\section*{Conventions and dimensional analysis}

I study the one-photon annihilation of a positron on a filled K shell together with its inverse, bound-free pair production, in which a photon on a bare nucleus creates a free positron and a $1s$ electron. I take the nucleus, of charge number $Z$, as pointlike and infinitely heavy. The two K electrons are independent, the incident particles are unpolarised, and the coupling to the photon is kept to first order. Energies are in units of $mc^2$ and momenta in units of $mc$, with $m$ the electron mass. The photon has energy $k$, and the positron has total energy $g$ and momentum $p=\sqrt{g^2-1}$.

The reduced Compton wavelength $\lambda_C=\hbar/mc$ supplies the dimension, and the photon vertex supplies one factor $\alpha$. Each cross section is therefore $\alpha\lambda_C^2$ times a function of $g$ and $\zeta=Z\alpha$. I keep the leading term in $\zeta$, under the premises
\begin{equation}
\zeta\ll1,\qquad \eta=\zeta g/p\ll1 .
\label{eq:prem}
\end{equation}
At this order the binding energy drops out, so $k=g+1$ and $p^2=k(k-2)$.

If $\theta$ is the angle between photon and positron, the momentum $q$ exchanged with the nucleus obeys
\begin{equation}
q^2=2k\Delta,\qquad \Delta=g-p\cos\theta .
\end{equation}
Its minimum, $k-p=2/(1+\sqrt{1-2/k})$, falls from 2 at threshold to 1 at high energy, so $q\gg\zeta$. There the $1s$ momentum wave function $8\sqrt\pi\,\zeta^{5/2}/(q^2+\zeta^2)^2$ scales as $\zeta^{5/2}$. Its square suggests the unit of cross section
\begin{equation}
\sigma_*=4\pi\alpha\zeta^5\lambda_C^2=4\pi Z^5\alpha^4r_e^2,\qquad r_e=\alpha\lambda_C .
\end{equation}

\section*{The two scaling functions}

I start from Sauter's formula for the photoeffect on a filled K shell, which holds under premises (\ref{eq:prem}) applied to the ejected electron. For electron energy $E$, momentum $P$ and photon energy $K=E-1$,
\begin{equation}
\frac{d\sigma}{d\Omega}=\frac{\sigma_*}{2\pi}\frac PK\,T,\qquad
T=\frac{P^2\sin^2\theta}{K^4(E-P\cos\theta)^4}
\left[1+\tfrac12(E-1)(E-2)(E-P\cos\theta)\right].
\end{equation}
Crossing replaces $(E,P,K)$ by $(-g,-p,-k)$ in the squared amplitude $T$, with an overall minus sign for the crossed fermion. The factor from phase space and flux becomes $p/k$. Summed over both $1s$ states,
\begin{equation}
\frac{d\sigma_{\rm bf}}{d\Omega}=\frac{\sigma_*}{2\pi}\frac{p^3}{k^5}
\frac{\sin^2\theta}{\Delta^4}\left[\tfrac12k(k+1)\Delta-1\right].
\end{equation}
The integrals of $\sin^2\theta/\Delta^4$ and $\sin^2\theta/\Delta^3$ over $\cos\theta$ are $4/3$ and $2(gp-L)/p^3$, where $L=\mathrm{arccosh}\,g$. They give
\begin{equation}
\sigma_{\rm bf}=\sigma_*f,\qquad f=\frac{pN}{k^4},\qquad
N=g^2+\frac{2g}{3}+\frac43-\frac{(g+2)L}{p}.
\label{eq:bf}
\end{equation}
Photon and positron each have two spin states, and both cross sections sum over the two bound states. Detailed balance then reads $2k^2\sigma_{\rm bf}=2p^2\sigma_{1\gamma}$, so that
\begin{equation}
\sigma_{1\gamma}=\sigma_*F,\qquad F=\frac{N}{(g+1)^2p},\qquad
\frac{\sigma_{\rm bf}}{\sigma_{1\gamma}}=\frac{p^2}{k^2}=1-\frac2k .
\label{eq:ann}
\end{equation}
All the dependence on $Z$ sits in $\sigma_*$.

\section*{Slow and fast positrons}

For $p\ll1$ I insert $g=1+p^2/2-p^4/8+\dots$ and $L/p=1-p^2/6+3p^4/40-\dots$. The constant terms of $N$ cancel and leave $N=4p^2/3-p^4/10+O(p^6)$. With $k^2=4(1+p^2/2+\dots)$,
\begin{equation}
F=\frac p3\left[1-\frac{23}{40}p^2+O(p^4)\right],\qquad
f=\frac{p^3}{12}\left[1-\frac{43}{40}p^2+O(p^4)\right].
\label{eq:slow}
\end{equation}
Annihilation thus rises linearly with the positron velocity, and pair production rises as $(k-2)^{3/2}$. Because of (\ref{eq:prem}), these laws require the window $\zeta\ll p\ll1$.

For $g\gg1$ I use $L=\ln2g+O(g^{-2})$ and $p=g-1/(2g)+\dots$. Expressing each function through the energy of its incident particle, I find
\begin{equation}
F=\frac1g\left[1-\frac{4}{3g}+\frac{7/2-\ln2g}{g^2}+\dots\right],\qquad
f=\frac1k\left[1-\frac{7}{3k}+\frac{5/2-\ln2k}{k^2}+\dots\right].
\label{eq:fast}
\end{equation}
Both cross sections approach $\sigma_*/k$. The first correction to $f$ drops below one tenth for $k>70/3$, that is, above 11.9 MeV.

\section*{Crossovers}

I locate the crossover between rise and fall at the maximum of each function, solving for a vanishing derivative numerically. Annihilation peaks at $g=1.83$, a positron kinetic energy of 0.424 MeV, where $F=0.234$. Pair production peaks at $k=4.68$, a photon energy of 2.39 MeV, where $f=0.105$. The ratio in (\ref{eq:ann}) passes through one half at $k=4$. None of these positions depends on $Z$ at this order.

The nuclear charge brings in two further scales. First, $\eta=1$ at
\begin{equation}
p_C=\frac{\zeta}{\sqrt{1-\zeta^2}}=\zeta\left(1+\tfrac12\zeta^2+\dots\right),
\end{equation}
which marks the lower edge of the window for (\ref{eq:slow}). Above $p_C$, $\eta$ decreases towards $\zeta$. Second, the Dirac $1s$ energy $\epsilon=\sqrt{1-\zeta^2}$ changes energy conservation to $k=g+\epsilon$. The threshold moves to $1+\epsilon=2-\zeta^2/2+\dots$, and at fixed $k$ the positron gains the energy $1-\epsilon$.

How do the two cross sections pass from their rise at threshold to their common fall? Plotted against the positron momentum with $k=g+1$, the functions $F$ and $f$ rise as $p$ and $p^3$, peak at $p=1.53$ and $p=3.54$ respectively, and then both approach $1/k$ from below. The curves do not depend on $Z$, but their range of validity does: the vertical line marks $p_C=0.706$ for gold ($Z=79$), where most of the power-law rise lies at $\eta>1$, outside the premises (\ref{eq:prem}).

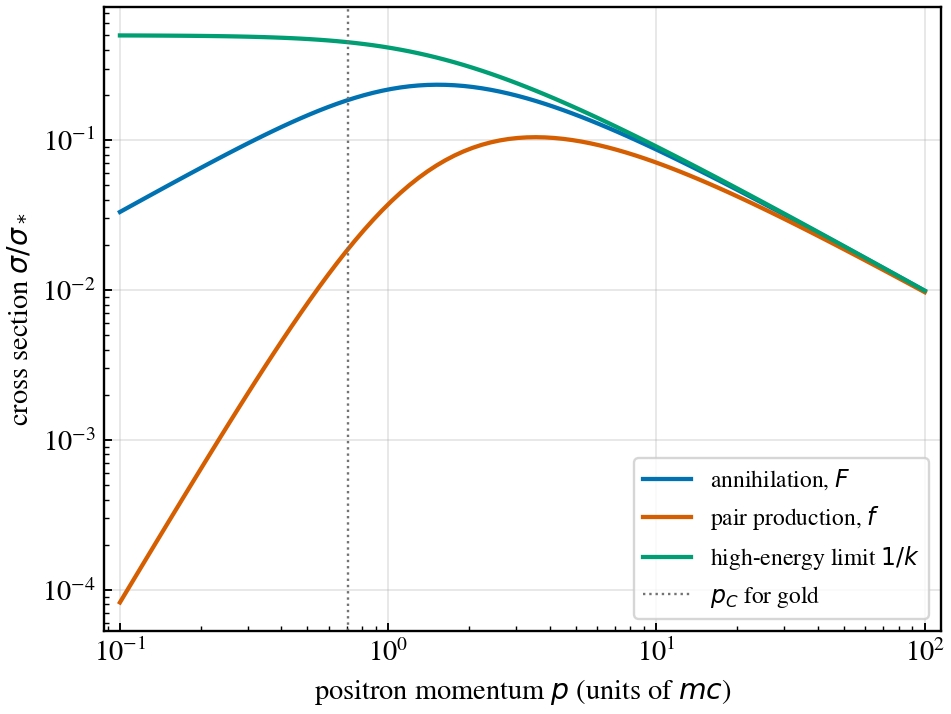

\section*{Folding with equivalent photons}

I now replace the photon by a point projectile of charge number $Z_p$, moving on a straight line with Lorentz factor $\gamma\gg1$ in the rest frame of the capturing nucleus. I keep its field to first order. As a model, I treat its photons as real up to a transverse momentum $Q$ and drop those beyond. The Weizs\"acker--Williams spectrum is then
\begin{equation}
dn=\frac{Z_p^2\alpha}{\pi}\frac{dk}{k}\int_0^{Q^2}\frac{q_\perp^2\,dq_\perp^2}{(q_\perp^2+k^2/\gamma^2)^2}
=\frac{2Z_p^2\alpha}{\pi}\frac{dk}{k}\,W(x),\qquad x=\frac{k}{\gamma Q},
\end{equation}
with
\begin{equation}
W=\frac12\left[\ln\left(1+\frac1{x^2}\right)-\frac1{1+x^2}\right]=\ln\frac1x-\frac12+D(x),\qquad
D=\frac12\left[\ln(1+x^2)+\frac{x^2}{1+x^2}\right].
\end{equation}
For small $x$, $D\simeq x^2$, and for large $x$, $W\simeq1/(4x^4)$. The logarithmic spectrum therefore ends near $k=\gamma Q$.

The cross section $\sigma=\int\sigma_{\rm bf}\,dn$ involves two moments,
\begin{equation}
I_0=\int_2^\infty f\,\frac{dk}{k},\qquad
\ln\bar k=\frac1{I_0}\int_2^\infty f\ln k\,\frac{dk}{k}.
\end{equation}
With $u=p/k$ I have $k=2/(1-u^2)$ and $L=2\,\mathrm{artanh}\,u$. Integrating the second term below by parts gives
\begin{equation}
I_0=\frac14\int_0^1\left[u^2\left(3-\tfrac23u^2+\tfrac53u^4\right)-u(3-u^2)(1-u^2)^2\,\mathrm{artanh}\,u\right]du
=\frac14\left(\frac{116}{105}-\frac{74}{315}\right)=\frac{137}{630}.
\end{equation}
Quadrature yields $\bar k=10.1$, or 5.18 MeV.

The term $D$ contributes $(\gamma Q)^{-1}\int_{2/\gamma Q}^\infty kf\,D\,dx/x^2$ to $\int fW\,dk/k$. Since $kf$ is bounded and tends to 1, dominated convergence takes the integral over $x$ to $\int_0^\infty D\,dx/x^2=3\pi/4$ as $\gamma Q\to\infty$. Hence
\begin{equation}
\frac{\sigma}{Z_p^2}=A\ln\gamma+B+\frac{3\alpha\sigma_*}{2\gamma Q}+o(1/\gamma),
\label{eq:fold}
\end{equation}
\begin{equation}
A=\frac{2\alpha}{\pi}\sigma_*I_0=\frac{548}{315}Z^5\alpha^5r_e^2,\qquad
B=-A\ln\gamma_0,\qquad \gamma_0=\frac{\bar k}{Q}\exp\left(\tfrac12\right).
\end{equation}
The slope $A$ is independent of the cutoff. The constant $B$ belongs to the model, since doubling $Q$ raises it by $A\ln2$. The first two terms of (\ref{eq:fold}) cancel at $\gamma_0$, which sets the crossover into the logarithmic regime $\gamma\gg\gamma_0$.

\section*{Numbers for bare gold}

I take $Z=79$ and photons of 5 MeV, so that $k=9.78$, $g=8.78$ and $p=8.73$. Here $\zeta=0.576$ and $\eta=0.580$. Both exceed one half, so I quote the cross sections as values of the leading term in $\zeta$, with no bound on the higher orders.

The unit is $\sigma_*=871$ fm$^2$, and $f=0.0770$. Equations (\ref{eq:bf}) and (\ref{eq:ann}) give
\begin{equation}
\sigma_{\rm bf}=67.0\ \mathrm{fm}^2,\qquad
\sigma_{1\gamma}=84.2\ \mathrm{fm}^2,
\end{equation}
the second for a positron of kinetic energy 3.98 MeV on the filled K shell. The setting lies on the falling side of $f$, at 74\% of the maximum. Cut after one, two and three terms, the series (\ref{eq:fast}) exceeds the closed form of $f$ by 33\%, 1.1\% and 0.48\%.

Binding lowers the threshold from 1.022 MeV to 0.929 MeV and raises $g$ by 2.1\% at this photon energy. The Coulomb scale is $p_C=0.706$, where the correction $43p^2/40$ in (\ref{eq:slow}) already equals 0.54. For gold, therefore, no momentum has both $\eta<1$ and this correction below one half.

For the folded cross section I obtain $A=0.880$ fm$^2$, of which photons below 5 MeV supply 59\%. With an assumed cutoff $Q=1$, equal to the high-energy limit of the minimum momentum transfer, the model gives $\gamma_0=16.7$ and $B=-2.48$ fm$^2$. At $\gamma=100$, the terms $A\ln\gamma+B$ give $\sigma/Z_p^2=1.57$ fm$^2$. The $1/\gamma$ term raises this to 1.67 fm$^2$, within one per cent of the value 1.66 fm$^2$ from direct integration over the model spectrum.